## The sharp front behind logarithmic trim retention

An implanted defect population raises the effective index of a ring waveguide, and annealing removes part of that trim. Let $g(E)\,dE$ be the effective-index change carried by defects with activation energy between $E$ and $E+dE$. Each group decays by first-order kinetics at the rate $\nu e^{-E/k_BT}$, with one attempt rate $\nu$ for all groups. After a time $t$ at constant temperature $T$ the surviving trim is

$$N(t)=\int g(E)\,\exp\!\left[-\nu t\,e^{-E/k_BT}\right]dE .$$

The retention law follows when the survival factor is replaced by a step at the demarcation energy $E_d$:

$$N(t)\approx\int_{E_d}^{\infty} g(E)\,dE,\qquad E_d=k_BT\ln(\nu t).$$

If $g=g_0$ is constant around $E_d$, then $dN/d\ln t=-g_0k_BT$, and the trim falls linearly in $\ln t$. The assumption examined here is the step. All other premises are kept.

### Where the step enters, and what it leaves out

With $y=(E-E_d)/k_BT$ the survival factor is $W(y)=\exp(-e^{-y})$. It rises from 0 to 1 over a few units of $y$, so the front has a width of order $k_BT$. Let $\theta(y)$ be the unit step. The part left out is

$$N-\int_{E_d}^{\infty}g\,dE=k_BT\int_{-\infty}^{\infty} g(E_d+k_BT\,y)\,[W(y)-\theta(y)]\,dy .$$

The limits are infinite on the premise that the ends of the distribution lie many $k_BT$ from $E_d$. For a $g$ that varies slowly over $k_BT$, expand it about $E_d$. Integration by parts on each side of $y=0$, followed by $u=e^{-y}$, gives the two lowest moments:

$$\int (W-\theta)\,dy=\int_0^\infty e^{-u}\ln u\,du=-\gamma,$$

$$\int y\,(W-\theta)\,dy=-\frac12\int_0^\infty e^{-u}(\ln u)^2\,du=-\frac12\left(\gamma^2+\frac{\pi^2}{6}\right),$$

where $\gamma$ is Euler's constant. Hence

$$N=\int_{E_d}^{\infty}g\,dE-\gamma k_BT\,g(E_d)-\frac12\left(\gamma^2+\frac{\pi^2}{6}\right)(k_BT)^2g'(E_d)+\dots$$

For constant $g$ the first correction moves the front from $E_d$ to $E_d+\gamma k_BT$. This offset does not depend on time, so the slope in $\ln t$ is unchanged.

### A partly annealed ring has a soft edge

Now let the ring first be annealed at $T_a>T$ for a time $t_a$, and then held at $T$. Temperature changes are taken as instantaneous. Before the anneal, $g=g_0$ between $E_1$ and $E_2$. The anneal leaves the density

$$g_0\exp\!\left[-\nu t_a e^{-E/k_BT_a}\right],$$

whose edge lies at $E_a=k_BT_a\ln(\nu t_a)$ and has a width of order $k_BT_a$. When $T_a$ is comparable with $T$, this width is itself of order $k_BT$. The density then does not vary slowly over $k_BT$ near $E_a$, as the expansion above requires, so the two survival factors are kept together.

Define

$$r=\frac{T_a}{T},\qquad x=\frac{E-E_a}{k_BT},\qquad \nu t_*=(\nu t_a)^r,\qquad s=\frac{t}{t_*}.$$

The time $t_*$ is the moment at which the demarcation energy of the hold reaches $E_a$. In these variables the survival factors of anneal and hold are

$$A(x)=\exp(-e^{-x/r}),\qquad B(x)=\exp(-s\,e^{-x}).$$

The trim lost during the hold is therefore

$$\Delta N(t)=g_0k_BT\,L(s),\qquad L(s)=\int_{-\infty}^{\infty}A(x)\,[1-B(x)]\,dx .$$

If both factors are replaced by steps, the result is

$$L_{\rm step}(s)=\max(0,\ln s).$$

The sharp-front law thus predicts no loss before $t_*$ and a logarithmic loss after it.

The infinite limits add little if the ends of the band are far away. Above $E_2$ the added part is at most $s\,e^{-(E_2-E_a)/k_BT}$, because $1-B\le s\,e^{-x}$. Below $E_1$ it is less than $r\,e^{-q}/q$ with $q=\nu t_a e^{-E_1/k_BT_a}$.

### First correction before the corner

For $z\ge0$, the inequalities $z-z^2/2\le 1-e^{-z}\le z$ hold. Set $z=s\,e^{-x}$ and use, with $u=e^{-x/r}$,

$$\int_{-\infty}^{\infty}A(x)\,e^{-nx}\,dx=r\int_0^\infty u^{nr-1}e^{-u}\,du=r\,\Gamma(nr).$$

This gives

$$\Gamma(1+r)\,s-\frac r2\,\Gamma(2r)\,s^2\;\le\;L(s)\;\le\;\Gamma(1+r)\,s .$$

The first correction for $t\ll t_*$ is a loss linear in time:

$$\boxed{\Delta N\simeq g_0k_BT\,\Gamma\!\left(1+\frac{T_a}{T}\right)\frac{t}{t_*}}$$

It comes from defects in the soft edge that survived the anneal although their energies lie near or below $E_a$, and from early decay of those above it.

### First correction after the corner

For large $s$, split the integrand as

$$A(1-B)=(A-B)+(1-A)B .$$

Relative to a step at $x=0$, the integral of $A$ is $-\gamma r$ and that of $B$ is $-\gamma-\ln s$. The first part therefore contributes $\ln s-\gamma(r-1)$. The second part is positive. Since $1-A\le e^{-x/r}$, it is bounded by

$$\int_{-\infty}^{\infty}e^{-x/r}B(x)\,dx=\Gamma\!\left(\frac1r\right)s^{-1/r}.$$

Thus

$$L(s)=\ln s-\gamma(r-1)+\rho(s),\qquad 0<\rho(s)\le\Gamma\!\left(\frac1r\right)s^{-1/r}.$$

As $s\to\infty$ the correction tends to the constant $-\gamma(r-1)$. It is the difference between the front offsets of the two temperatures, $\gamma k_BT$ and $\gamma k_BT_a$, in units of $k_BT$.

The slope follows by differentiation:

$$\frac{dL}{d\ln s}=\int_{-\infty}^{\infty}A(x)\,s\,e^{-x}B(x)\,dx,\qquad 1-\Gamma\!\left(1+\frac1r\right)s^{-1/r}\le\frac{dL}{d\ln s}<1 .$$

The logarithmic slope of the step law is recovered from below.

These results also locate the largest underestimate of the loss by the step law. For $s<1$ the step gives zero while $L$ increases with $s$. For $s>1$ the difference $L-\ln s$ decreases, because the slope of $L$ is below 1. The largest underestimate is therefore $L(1)$, at the corner itself.

The case $r=1$ provides a check. With $u=e^{-x}$ the integral becomes

$$L(s)=\int_0^\infty\frac{e^{-u}-e^{-(1+s)u}}{u}\,du=\ln(1+s),$$

by Frullani's theorem. This is the expected result for two successive periods at the same temperature, for which $t_*=t_a$.

### Size for a ring held at 150 °C

Consider a model of a silicon ring implanted with silicon around its whole circumference. It is annealed at 250 °C for 600 s and then held at 150 °C. The assumed attempt rate is 10¹³ s$^{-1}$. The assumed density is $g_0=$ 0.002 eV$^{-1}$ between the assumed limits $E_1=$ 0.8 eV and $E_2=$ 2.4 eV.

The temperature ratio is $r=$ 1.236. The anneal places the edge at $E_a=$ 1.638 eV, and the hold reaches it after $t_*=$ 37.2 days. The surviving fraction of the original trim at the start of the hold is

$$\frac{E_2-E_a-\gamma k_BT_a}{E_2-E_1},$$

apart from the small end terms. Its value is 0.460.

To express the loss as a resonance shift, differentiate the condition $m\lambda=n_{\rm eff}(\lambda)\,\ell$ at fixed order $m$ and circumference $\ell$. To first order in the index change,

$$|\delta\lambda|=\frac{\lambda}{n_g}\,\Delta N=\frac{\lambda g_0k_BT}{n_g}\,L(s),\qquad n_g=n_{\rm eff}-\lambda\frac{dn_{\rm eff}}{d\lambda}.$$

The shift is towards shorter wavelength, since the effective index falls. At $\lambda=$ 1550 nm and an assumed group index of 4.2, one unit of $L$ corresponds to 26.9 pm.

| Hold time (days) | $t/t_*$ | $L_{\rm step}$ | $L$ | Step shift (pm) | Full shift (pm) |
|---:|---:|---:|---:|---:|---:|
| 1 | 0.0269 | 0 | 0.0297 | 0 | 0.798 |
| 7 | 0.188 | 0 | 0.188 | 0 | 5.05 |
| 37.2 | 1 | 0 | 0.711 | 0 | 19.1 |
| 365 | 9.82 | 2.28 | 2.32 | 61.5 | 62.4 |
| 3650 | 98.2 | 4.59 | 4.48 | 123 | 121 |

After 1 day the linear correction gives $L=$ 0.0302, and the lower bound is 0.0296. The full integral lies between them. The step law predicts no shift at this time.

At the corner the correction reaches its maximum, 19.1 pm. The step law still predicts zero there, so the correction is the whole of the loss.

The full loss rises smoothly through the corner at $t_*$, where the step law turns abruptly from zero to its logarithmic rise. The gap between the two curves is widest at the corner and much smaller far from it on either side. Plotted are $L$ and $L_{\rm step}$ against $t/t_*$, with the temperature ratio held at $r=$ 1.236.

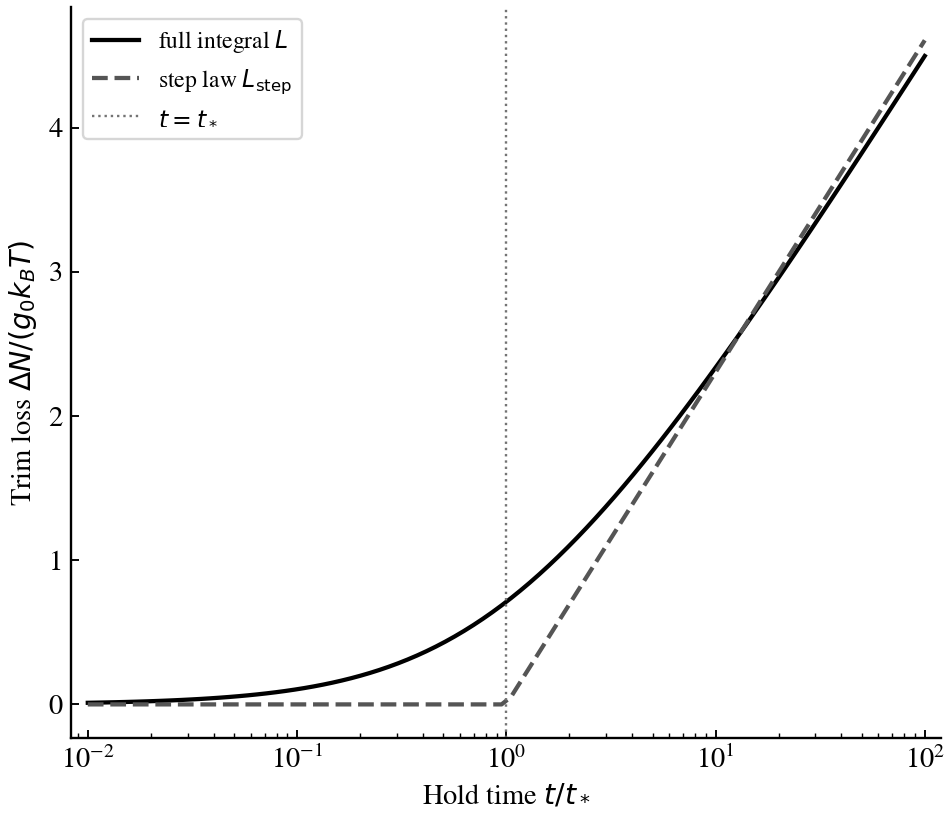

After 365 days the full loss is slightly above the step result, by 0.95 pm. The constant $-\gamma(r-1)=$ −0.136 is then outweighed by the positive remainder $\rho=$ 0.172. The logarithmic slope is 0.869 of its step value.

After 3650 days the constant outweighs the remainder. The full shift is smaller than the step result by 2.9 pm, and the slope has risen to 0.978 of its step value.

For this model ring, the sharp front thus gives the long-time logarithmic slope but misses the loss before $t_*$. A drift budget for that period follows from the linear law while $t\ll t_*$, and from the integral $L(s)$ near the corner.